Nesting function of cylindrical Fermi surfaces: a model for NbSe₂

PROBLEM

Represent the layered metal NbSe₂ by a model with a single band,

E_k = ħ²(k_x² + k_y²)/(2m), independent of k_z.

Its Fermi surface is a straight circular cylinder. The in-plane wave vector runs over the whole plane, without replicas of the cylinder. k_z runs over one period 2π/c. All three parameters are assumed, so the numbers belong to the model:

- Fermi radius k_F = 5 nm⁻¹
- band mass m = 2 mₑ, with mₑ the free-electron mass
- layer period c = 0.6 nm

Conventions: q lies in the plane along x, with q > 0. Energies are counted from the band bottom. T = 0. The nesting function, for one spin, is

N(q) = ∫ d³k δ(E_k − E_F) δ(E_{k+q} − E_F).

The response per volume, for both spins and with unit matrix elements, is

χ(q,ω) = 2 ∫ d³k/(2π)³ (f_k − f_{k+q}) / (E_{k+q} − E_k − ħω − i0⁺).

With this sign the static χ is positive, and a potential energy δU changes the density by −χ δU.

(a) Turn N(q) into a line integral.
(b) Evaluate it for the cylinder at q = 4, 8 and 9.9 nm⁻¹. Where in the range 0 < q < 2k_F is it smallest, and how does it behave at 2k_F?
(c) Compare with a spherical Fermi surface of the same k_F and m.
(d) Find Im χ at ħω = 1 meV for the three q of (b), to first order in ω.
(e) Find Re χ(q,0), also at q = 12 and 20 nm⁻¹. Does N(q) fix it?

SOLUTION

(a) The line integral

Both deltas are met where the surface E_k = E_F cuts the surface E_{k+q} = E_F. The second is the first shifted by −q. Assume that the two cut along a curve on which their normals are not parallel.

Set u = E_k − E_F and w = E_{k+q} − E_F. Both vanish along the curve, so both gradients are perpendicular to it. Split d³k at the curve into dl along it and d²k⊥ across it. In the perpendicular plane the change of variables is

d²k⊥ = du dw / |∇u × ∇w|.

The deltas remove du dw. The gradients are ∇u = ħv_k and ∇w = ħv_{k+q}, where v is the group velocity. Hence

N(q) = ∫ dl / (ħ² |v_k × v_{k+q}|).

Units: dl is in nm⁻¹ and ħv in eV nm, so N is in eV⁻² nm⁻³.

(b) The cylinder

Two circles of radius k_F with centres a distance q apart meet if q < 2k_F. The meeting points are

k_x = −q/2, k_y = ±h, with h = √(k_F² − q²/4).

Each point is the foot of a vertical line of length 2π/c. The total length is L = 4π/c.

With v = ħk/m in the plane,

|v_k × v_{k+q}| = (ħ/m)² |k × q| = (ħ/m)² q h.

This is constant along both lines, so

N(q) = 4πm² / (cħ⁴ q h) = 8πm² / [cħ⁴ q √(4k_F² − q²)], 0 < q < 2k_F.

For q > 2k_F the circles do not meet and N = 0.

Numbers at q = 8 nm⁻¹:

- L = 20.9 nm⁻¹
- h = 3.00 nm⁻¹
- |v_k × v_{k+q}| = 8.04 × 10¹⁰ m² s⁻²
- N = L/(ħ² |v_k × v_{k+q}|) = 601 eV⁻² nm⁻³

At the other two wave vectors:

- q = 4 nm⁻¹: N = 787 eV⁻² nm⁻³
- q = 9.9 nm⁻¹: N = 2070 eV⁻² nm⁻³

Minimum: q²(4k_F² − q²) is largest at q² = 2k_F². So, within 0 < q < 2k_F, N is smallest at q = √2 k_F = 7.07 nm⁻¹, where

N_min = 4πm²/(cħ⁴k_F²) = 577 eV⁻² nm⁻³.

Upper edge: as q → 2k_F from below, 4k_F² − q² → 4k_F(2k_F − q), and

N → 2πm² / [cħ⁴ k_F^(3/2) √(2k_F − q)].

N diverges as an inverse square root. The two velocities become antiparallel there, and their cross product vanishes along both lines.

(c) The sphere

Now E_k = ħ²k²/(2m) with k three-dimensional. For q < 2k_F the shifted spheres cut in a circle of radius h, with the same h as above. Its length is 2πh. On it |k × q| = qh, so

N_sphere(q) = 2πh · m²/(ħ⁴qh) = 2πm²/(ħ⁴q), 0 < q < 2k_F.

The radius h cancels. As q → 2k_F the circle shrinks in proportion to the cross product. N_sphere therefore stays finite up to 2k_F and drops to zero there in a step. On the cylinder the length L does not shrink, so the divergence survives.

At q = 8 nm⁻¹ the sphere gives 541 eV⁻² nm⁻³. At q = 9.9 nm⁻¹ it gives 437 eV⁻² nm⁻³. Between these two points the sphere's value falls, while the cylinder's grows by a factor 3.44.

The nesting function N(q) is plotted for the cylinder and the sphere up to q = 9.9 nm⁻¹, just below 2k_F, with k_F = 5 nm⁻¹, m = 2 mₑ and, for the cylinder, c = 0.6 nm. The cylinder's curve passes through its minimum at √2 k_F and then rises steeply towards 2k_F, while the sphere's falls throughout.

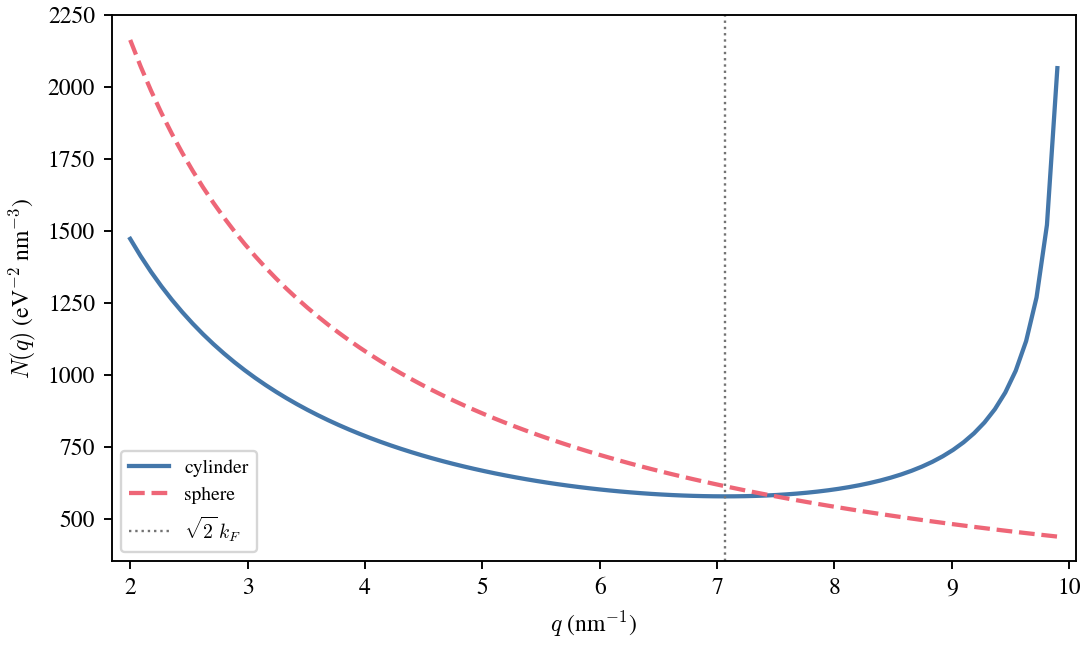

(d) The imaginary part

From 1/(x − i0⁺) = P(1/x) + iπδ(x), with P the principal value,

Im χ = 2π ∫ d³k/(2π)³ (f_k − f_{k+q}) δ(E_{k+q} − E_k − ħω).

Take ω > 0. The delta sets E_{k+q} = E_k + ħω. Then f_k − f_{k+q} equals 1 for E_F − ħω < E_k < E_F and 0 otherwise. This window of width ħω tends to ħω δ(E_k − E_F). So, at fixed q ≠ 2k_F,

lim(ω→0) Im χ/ω = ħN(q)/(4π²).

To first order, Im χ = ħω N/(4π²). At ħω = 1 meV:

- q = 4 nm⁻¹: 0.0199 eV⁻¹ nm⁻³
- q = 8 nm⁻¹: 0.0152 eV⁻¹ nm⁻³
- q = 9.9 nm⁻¹: 0.0523 eV⁻¹ nm⁻³

Check at finite ω. The energy delta fixes k_x = x₋ and k_x + q = x₊, with x± = mω/(ħq) ± q/2. It contributes a factor m/(ħ²q). The k_y integral of f_k is the chord 2√(k_F² − x₋²), and that of f_{k+q} is 2√(k_F² − x₊²). The k_z integral gives 2π/c. Together, as long as both roots are real,

Im χ = m/(πħ²cq) · [√(k_F² − x₋²) − √(k_F² − x₊²)].

At q = 8 nm⁻¹ this is 0.01523 eV⁻¹ nm⁻³, against 0.01523 eV⁻¹ nm⁻³ from N. The relative difference is below 10⁻⁴.

(e) The static real part

At ω = 0 replace k by −k − q in the term with f_{k+q}. Since E_{−k} = E_k, it equals the term with f_k:

χ(q,0) = 4 P∫ d³k/(2π)³ f_k / (E_{k+q} − E_k).

Here E_{k+q} − E_k = ħ²q(k_x + q/2)/m. The k_z integral gives 2π/c, and the k_y integral gives the chord 2√(k_F² − k_x²). With u = k_x/k_F and s = q/(2k_F),

χ(q,0) = m/(π²ħ²c s) · J(s), J(s) = P∫₋₁¹ du √(1 − u²)/(u + s).

To find J, split the integrand:

√(1 − u²)/(u + s) = (s − u)/√(1 − u²) + (1 − s²)/[(u + s)√(1 − u²)].

The first part integrates to πs. In the second put u = cos θ, then t = tan(θ/2):

P∫₀^π dθ/(s + cos θ) = 2 P∫₀^∞ dt/[(1 + s) − (1 − s)t²].

- For s < 1 write g² = (1 + s)/(1 − s). The antiderivative of 1/(g² − t²) is ln|(g + t)/(g − t)|/(2g). It vanishes at t = 0 and t → ∞, and the two sides of the pole cancel. The integral is 0.
- For s > 1 there is no pole, and the integral is π/√(s² − 1).

At s = 1 the second part is absent. Hence J = πs for s ≤ 1 and J = π[s − √(s² − 1)] for s > 1. With D = m/(πħ²c),

χ(q,0) = D for q ≤ 2k_F,
χ(q,0) = D[1 − √(1 − 4k_F²/q²)] for q > 2k_F.

Here D = 13.9 eV⁻¹ nm⁻³. Side by side:

q (nm⁻¹) | N (eV⁻² nm⁻³) | Re χ(q,0) (eV⁻¹ nm⁻³)
4 | 787 | 13.9
8 | 601 | 13.9
9.9 | 2070 | 13.9
12 | 0 | 6.23
20 | 0 | 1.87

The first three rows have different N and the same Re χ. The last two have the same N and different Re χ, by a factor 3.34. So the value of N at a given q does not determine Re χ at that q. In particular, the divergence of N at 2k_F is no divergence of Re χ, which stays at D up to and including 2k_F.

The two integrals show why. N collects states on the Fermi surface that q carries back onto the Fermi surface. The static Re χ sums over all occupied states, weighted by the inverse energy difference with its sign. N(q) fixes the low-frequency slope Im χ/ω, and not Re χ.